# Weibull modulus from a power-law flaw population

## Statement

A brittle body of volume $V$ under uniform uniaxial tension $s$ contains $N=\rho V$ flaws. The expected number of flaws per unit volume with size above $c$ is

$$n(c)=\rho\left(\frac{c_1}{c}\right)^{r},\qquad c\ge c_1,\quad r>0,$$

and a flaw of size $c$ causes fracture at the stress $K_c/(Y\sqrt{c})$. As $N$ grows, the distribution of the strength $S$ approaches the Weibull law

$$P(S\le s)=1-\exp\left[-\left(\frac{s}{s_N}\right)^{m}\right],\qquad m=2r,$$

with the scale

$$s_N=s_1N^{-1/m},\qquad s_1=\frac{K_c}{Y\sqrt{c_1}}.$$

For every $s\ge 0$ and every whole number $N\ge 1$, the probability given by the Weibull law differs from that of the $N$-flaw body by at most $4/(e^2N)$.

## Premises and conventions

1. **Flaw sizes.** The $N$ sizes are independent and identically distributed. None is smaller than $c_1>0$, and a flaw exceeds $c\ge c_1$ with probability $(c_1/c)^r$. Multiplying this probability by $\rho$ gives the $n(c)$ above.
2. **Fracture criterion.** Each flaw acts as a crack with stress intensity factor $K=Ys\sqrt{c}$. It becomes unstable when $K$ reaches the toughness $K_c$. The factor $Y$ contains all numerical factors, including any $\sqrt{\pi}$, and is the same for all flaws.
3. **Weakest link.** Flaws do not interact and do not grow before instability. The body breaks when its first flaw becomes unstable.

The exponent $r$ belongs to the cumulative count of flaws larger than $c$. The probability density of sizes is

$$g(c)=-\frac{d}{dc}\left(\frac{c_1}{c}\right)^r=r\,c_1^{\,r}\,c^{-(r+1)}.$$

If the population is instead described by a density $g\propto c^{-p}$ with $p>1$, then $r=p-1$ and the modulus is $m=2(p-1)$.

## Proof

### Step 1: from flaw size to flaw strength

Setting $K=K_c$ gives the size that is critical at stress $s$:

$$c_*(s)=\left(\frac{K_c}{Ys}\right)^2.$$

A flaw has a strength of at most $s$ when its size is at least $c_*(s)$. For $0<s\le s_1$ we have $c_*(s)\ge c_1$, so the power law applies. Since the size distribution is continuous, the probability of equality is zero, and

$$P(\text{flaw strength}\le s)=\left(\frac{c_1}{c_*(s)}\right)^r
=\left(\frac{c_1Y^2s^2}{K_c^2}\right)^r
=\left(\frac{s}{s_1}\right)^{2r}.$$

The factor 2 in the modulus arises here: the critical size varies as $s^{-2}$, so a tail $c^{-r}$ in size becomes a power $s^{2r}$ in strength. We write $m=2r$.

### Step 2: from one flaw to the body

The body survives stress $s$ when all $N$ flaws survive it. By independence, the survival probabilities multiply:

$$P(S>s)=\left[1-\left(\frac{s}{s_1}\right)^m\right]^N,\qquad 0\le s\le s_1.$$

For $s>s_1$ the survival probability is zero, because every flaw has size at least $c_1$ and hence strength at most $s_1$.

### Step 3: the large sample

Measure stress in units of $s_N=s_1N^{-1/m}$ and define

$$t=\left(\frac{s}{s_N}\right)^m=N\left(\frac{s}{s_1}\right)^m.$$

The survival probability becomes

$$P(S>s)=\left(1-\frac{t}{N}\right)^N,\qquad 0\le t\le N.$$

At fixed $t$, the limit $N\to\infty$ is $e^{-t}$. This is the survival probability of the Weibull law with modulus $m$ and scale $s_N$.

The survival probability $P(S>s)$ is plotted against $t$ for bodies with $N=$ 1, 2, 4 and 10 flaws, together with the Weibull limit; in this variable the curves are the same for every modulus $m$. The finite-$N$ curves lie below the limit for $t>0$ and approach it as $N$ grows.

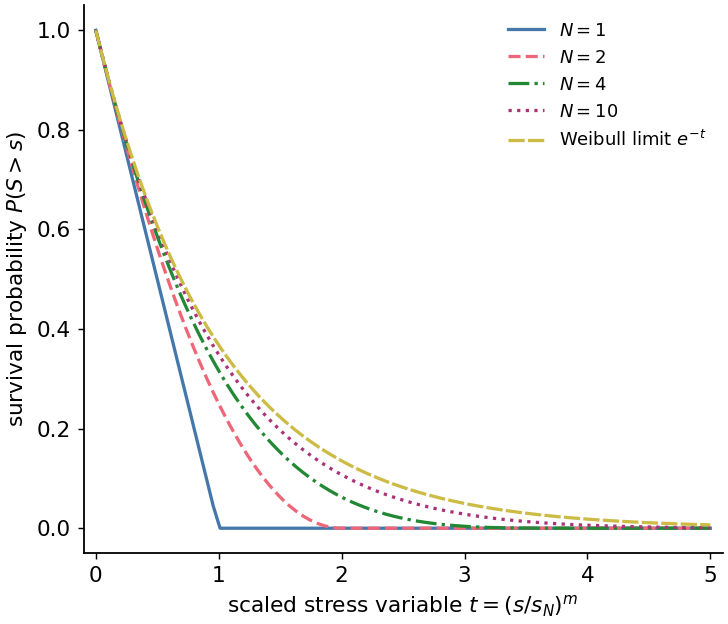

### Step 4: the error at finite $N$

Let $0\le t\le N$. The inequality $1-x\le e^{-x}$ with $x=t/N$ gives

$$\left(1-\frac{t}{N}\right)^N\le e^{-t}.$$

For a lower bound, use $e^{x}\ge 1+x$ with the same $x$:

$$e^{t}\left(1-\frac{t}{N}\right)^N
=\left[e^{t/N}\left(1-\frac{t}{N}\right)\right]^N
\ge\left(1-\frac{t^2}{N^2}\right)^N
\ge 1-\frac{t^2}{N}.$$

The last step is Bernoulli's inequality, which applies because $0\le t^2/N^2\le 1$. Together the bounds give

$$0\le e^{-t}-\left(1-\frac{t}{N}\right)^N\le\frac{t^2e^{-t}}{N}.$$

The derivative of $t^2e^{-t}$ is $t(2-t)e^{-t}$. The maximum for $t\ge0$ therefore lies at $t=2$ and equals $4/e^2$, which gives the bound $4/(e^2N)$.

For $t>N$ the body's survival probability is zero, and the difference is $e^{-t}<e^{-N}$. Since $Ne^{-N}\le 1/e<4/e^2$, the same bound holds. This completes the proof.

## Consequences

**Characteristic flaw.** Define $c_N$ as the size above which one flaw is expected in the body, $Vn(c_N)=1$. Then

$$c_N=c_1N^{1/r},\qquad s_N=\frac{K_c}{Y\sqrt{c_N}}.$$

The Weibull scale is the fracture stress of a flaw of this size.

**Volume dependence.** At fixed $\rho$, substituting $N=\rho V$ gives $s_N\propto V^{-1/m}$. Two bodies with the same flaw population have the same modulus, and their scales obey

$$\frac{s_N(V_2)}{s_N(V_1)}=\left(\frac{V_1}{V_2}\right)^{1/(2r)}.$$

**Mean strength.** The mean of a nonnegative strength is the integral of its survival probability. With $t=(s/s_N)^m$, the Weibull law gives

$$\bar s=\int_0^\infty e^{-(s/s_N)^m}\,ds
=\frac{s_N}{m}\int_0^\infty t^{1/m-1}e^{-t}\,dt
=s_N\,\Gamma\left(1+\frac1m\right).$$

## Numerical illustration: a porous alumina package substrate

Consider a model alumina substrate with a square face of side 10 mm and a thickness of 0.5 mm, under uniform in-plane tension of 200 MPa. Its pores are represented by cracks that satisfy the premises above. The material and pore parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Toughness $K_c$ | 3.5 MPa m$^{1/2}$ |
| Shape factor $Y$ | 1.3 |
| Smallest pore size $c_1$ | 10 µm |
| Pore density $\rho$ | 100 mm$^{-3}$ |
| Cumulative exponent $r$ | 5 |

The volume is 50 mm³, so the substrate contains $N=\rho V=$ 5000 pores. The modulus is $m=2r=$ 10.

The strength of a pore of the smallest size is $s_1=$ 851 MPa. The characteristic pore size is $c_N=$ 54.9 µm, and the Weibull scale is $s_N=$ 363 MPa. The mean strength from the Weibull law is $\bar s=$ 346 MPa.

At the applied stress, pores larger than $c_*=$ 181 µm are critical. With $t=(s/s_N)^m=$ 0.00256, the fracture probability is

$$P(S\le s)=1-e^{-t},$$

which evaluates to 0.00256. The bound $t^2e^{-t}/N$ from Step 4 limits the difference from the $N$-pore result to 1.3 × 10⁻⁹. These values describe the model substrate with the assumed pore population.